\section*{Question: Why would smaller dies take longer to plasma dice?}

I want to separate square silicon dies by etching the streets between them right through the wafer in a plasma. The dies have a side of 5 mm, the streets are 80 $\mu$m wide and the wafer is 150 $\mu$m thick. Suppose the etch is limited by the supply of reactant, and the rate does not fall as the trenches get deeper. How does the time to cut through depend on the die size? If I keep the street width and the thickness but make the dies smaller, every trench has the same cross-section as before. Does the cut still take longer, and if so, why?

\section*{Answer}

Yes, it takes longer. All streets draw on one supply of reactant, and smaller dies mean more street area per wafer. For die side $L$, street width $s$ and thickness $h$ the cut time is
\begin{equation}
t=\frac{h}{R_0}\,(1+\Lambda f),\qquad f=1-\frac{L^2}{(L+s)^2}.
\end{equation}
Here $f$ is the exposed fraction of the wafer area, $R_0$ is the etch rate in the limit $f\to0$, and $\Lambda$ is a dimensionless loading constant of the reactor. Both formulas follow from the premises below.

\subsection*{Premises}

\begin{enumerate}
\item The dies form a square array with pitch $L+s$ in both directions, and this pattern fills the wafer area $A$. A mask covers the dies and leaves the streets bare.
\item The trench walls are vertical and consume no reactant, and neither does the mask. The consuming area is therefore the street floor, $Af$, throughout the cut.
\item The reactant has a uniform number density $n$ in a chamber of volume $V$. The plasma produces $G$ reactant atoms per unit time, independent of $n$ and $f$.
\item Pumping and the chamber walls remove $nV/\tau$ reactant atoms per unit time, where the lifetime $\tau$ does not depend on $f$.
\item Each unit area of street floor consumes $kn$ reactant atoms per unit time. The coefficient $k>0$ is the same in every street and at every depth, which is the condition of no aspect-ratio lag.
\item Removing one silicon atom uses $\nu$ reactant atoms, and silicon contains $N$ atoms per unit volume. All silicon removal takes place by this reaction.
\end{enumerate}

\subsection*{Step 1: the exposed fraction}

Take as unit cell one die together with the full street along its right edge and the full street along its upper edge. Copies of this square of side $L+s$ tile the wafer without gaps or overlaps, so the exposed fraction of the cell is that of the wafer. The cell has area $(L+s)^2$, of which the mask covers $L^2$. Hence
\begin{equation}
f=\frac{(L+s)^2-L^2}{(L+s)^2}=\frac{s(2L+s)}{(L+s)^2}.
\end{equation}
The numerator $2Ls+s^2$ consists of two strips of area $Ls$ and one street crossing of area $s^2$.

\subsection*{Step 2: the reactant balance}

The number of reactant atoms in the chamber is $nV$. Production raises it, while the chamber losses and the street floors lower it. With $\theta$ as the running time,
\begin{equation}
V\frac{dn}{d\theta}=G-\frac{nV}{\tau}-knAf .
\end{equation}
Define
\begin{equation}
\Lambda=\frac{kA\tau}{V}.
\end{equation}
This is the consumption $knA$ of a fully bare wafer divided by the chamber loss $nV/\tau$ at the same density. Dividing the balance by $V$ gives
\begin{equation}
\frac{dn}{d\theta}=\frac{G}{V}-\frac{1+\Lambda f}{\tau}\,n .
\end{equation}
In the steady state the left side vanishes, and the density is
\begin{equation}
n_f=\frac{G\tau}{V}\,\frac{1}{1+\Lambda f}.
\end{equation}
A larger exposed fraction thus lowers the density that every street receives.

\subsection*{Step 3: from density to etch rate}

Let $R$ be the speed at which the street floor moves down. Per unit area and time, $NR$ silicon atoms leave, and they use $\nu NR$ reactant atoms. Setting this equal to the consumption $kn_f$ gives
\begin{equation}
R=\frac{kn_f}{\nu N}=\frac{R_0}{1+\Lambda f},\qquad R_0=\frac{kG\tau}{\nu NV}.
\end{equation}
As $f\to0$, $R\to R_0$. A fully bare wafer has $f=1$ and etches at the lower rate $R_0/(1+\Lambda)$, so a rate measured on a bare wafer must not be inserted for $R_0$.

\subsection*{Step 4: the cut time}

In the steady state $n_f$ is constant. Since $k$ does not depend on depth, $R$ is constant too, and the floor reaches the back of the wafer after
\begin{equation}
t=\frac{h}{R}=\frac{h}{R_0}(1+\Lambda f).
\end{equation}
This is the stated result. All streets open at the same moment, because they share the same density and the same $k$.

\subsection*{Step 5: the start of the etch}

The steady state takes some time to build up. Let the source be switched on at $\theta=0$ with $n=0$. The solution of the balance is then
\begin{equation}
n(\theta)=n_f\left(1-e^{-\theta/\tau_f}\right),\qquad \tau_f=\frac{\tau}{1+\Lambda f}.
\end{equation}
The floor speed is $kn(\theta)/(\nu N)$. Integrating it from zero to $\theta$ gives the depth
\begin{equation}
z(\theta)=R\left[\theta-\tau_f\left(1-e^{-\theta/\tau_f}\right)\right].
\end{equation}
Setting $z=h$ at the time $\theta_c$ of breakthrough yields
\begin{equation}
\theta_c=t+\tau_f\left(1-e^{-\theta_c/\tau_f}\right).
\end{equation}
The bracket lies between 0 and 1, so $t<\theta_c<t+\tau_f$. Starting from an empty chamber therefore adds less than one lifetime $\tau$ to the steady-state result.

\subsection*{Step 6: the effect of die size}

Keep $s$, $h$ and the reactor settings fixed. Differentiating the exposed fraction gives
\begin{equation}
\frac{\partial f}{\partial L}=-\frac{2L}{(L+s)^2}+\frac{2L^2}{(L+s)^3}=-\frac{2Ls}{(L+s)^3},
\end{equation}
and therefore
\begin{equation}
\frac{\partial t}{\partial L}=-\frac{h\Lambda}{R_0}\,\frac{2Ls}{(L+s)^3}<0 .
\end{equation}
A smaller die means a longer cut. The time rises from $h/R_0$ for $L\to\infty$ towards $(1+\Lambda)h/R_0$ for $L\to0$.

The condition of equal street width matters. Dividing numerator and denominator by $L^2$ shows that $f$ depends on the ratio $s/L$ alone:
\begin{equation}
f=1-\frac{1}{(1+s/L)^2}.
\end{equation}
If the streets shrink in proportion to the dies, $f$ stays the same and so does $t$. This conclusion uses premise 5, since the narrower trench has a larger ratio of depth to width.

\subsection*{Where the extra time goes}

Substituting the definitions of $\Lambda$ and $R_0$ gives
\begin{equation}
\frac{\Lambda}{R_0}=\frac{kA\tau}{V}\,\frac{\nu NV}{kG\tau}=\frac{\nu NA}{G}.
\end{equation}
The cut time therefore splits into two parts,
\begin{equation}
t=\frac{h}{R_0}+\frac{\nu N\,(Afh)}{G}.
\end{equation}
The volume of silicon to be removed is $Afh$, and $\nu N(Afh)$ is the number of reactant atoms its removal uses. The second term is the time the source needs to produce that number.

The first term accounts for the atoms lost to pumping and walls. Their number during the cut is
\begin{equation}
\frac{n_fV}{\tau}\,t=\frac{V}{\tau}\,\frac{\nu NR}{k}\,\frac{h}{R}=\frac{\nu NhV}{k\tau},
\end{equation}
which does not contain $f$. Dividing it by $G$ gives $h/R_0$. Smaller dies thus leave the number of atoms lost to the chamber unchanged and raise the number used by the silicon. At a fixed production rate, the larger total takes longer to supply.

\subsection*{Finding the two constants from two wafers}

Two wafers with exposed fractions $f_a<f_b$, etched at the same settings, have steady rates $R_a$ and $R_b$. Both satisfy $R(1+\Lambda f)=R_0$. Equating the two expressions for $R_0$ gives
\begin{equation}
\Lambda=\frac{R_a-R_b}{R_bf_b-R_af_a},
\end{equation}
and inserting this into $R_0=R_a(1+\Lambda f_a)$ gives
\begin{equation}
R_0=\frac{R_aR_b\,(f_b-f_a)}{R_bf_b-R_af_a}.
\end{equation}
The denominator is positive, because $Rf=R_0f/(1+\Lambda f)$ increases with $f$.

\subsection*{Numerical illustration}

Take your wafer, with $L=5$ mm, $s=80$ $\mu$m and $h=150$ $\mu$m. For the reactor I assume $R_0=0.3$ $\mu$m/s, $\Lambda=5$ and $\tau=0.1$ s, so the times below belong to this model reactor. The exposed fraction is
\begin{equation}
f=1-\left(\frac{L}{L+s}\right)^2=0.0312.
\end{equation}
The loaded etch rate is $R=0.259$ $\mu$m/s, and the cut time is
\begin{equation}
t=\frac{h}{R_0}(1+\Lambda f)=578\ \mathrm{s}.
\end{equation}
Of this, 500 s is the unloaded time $h/R_0$ and 78.1 s is due to loading. Starting from an empty chamber adds less than $\tau_f=0.0865$ s.

Now reduce the die side to 1 mm and keep the street width, the thickness and the reactor settings. The exposed fraction becomes 0.143 and the cut time 857 s, which is 1.48 times the time for the larger dies. To bring the time back to 578 s within this model, the streets would have to shrink in the same proportion as the dies, to a width of 16 $\mu$m.

The cut time climbs ever more steeply towards small dies if the streets stay 80 $\mu$m wide, but it does not change if the streets shrink in proportion to the dies. Both curves show the steady-state $t$ against the die side $L$ for $h=150$ $\mu$m, $R_0=0.3$ $\mu$m/s and $\Lambda=5$, and they cross at your die side of 5 mm. The horizontal line marks the unloaded time $h/R_0$, which the curve for fixed street width approaches for large dies.

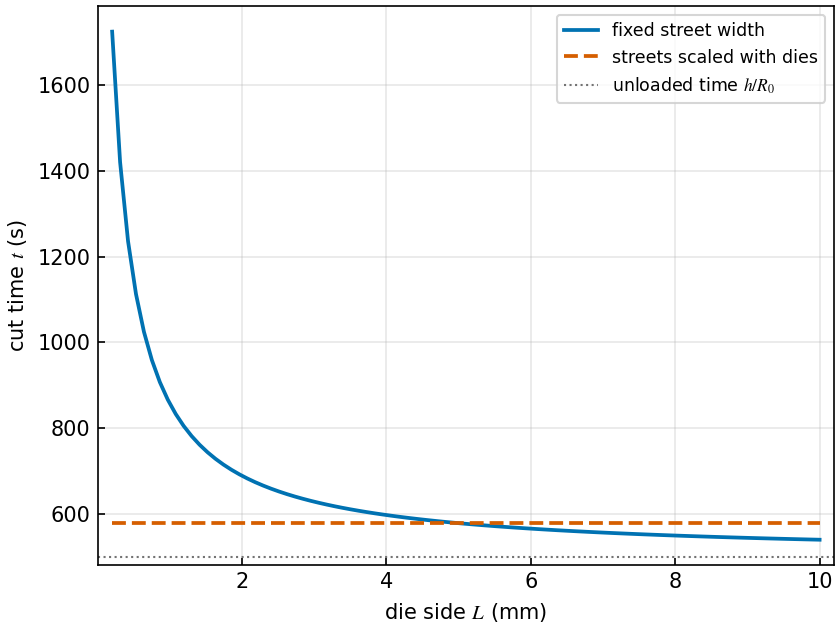

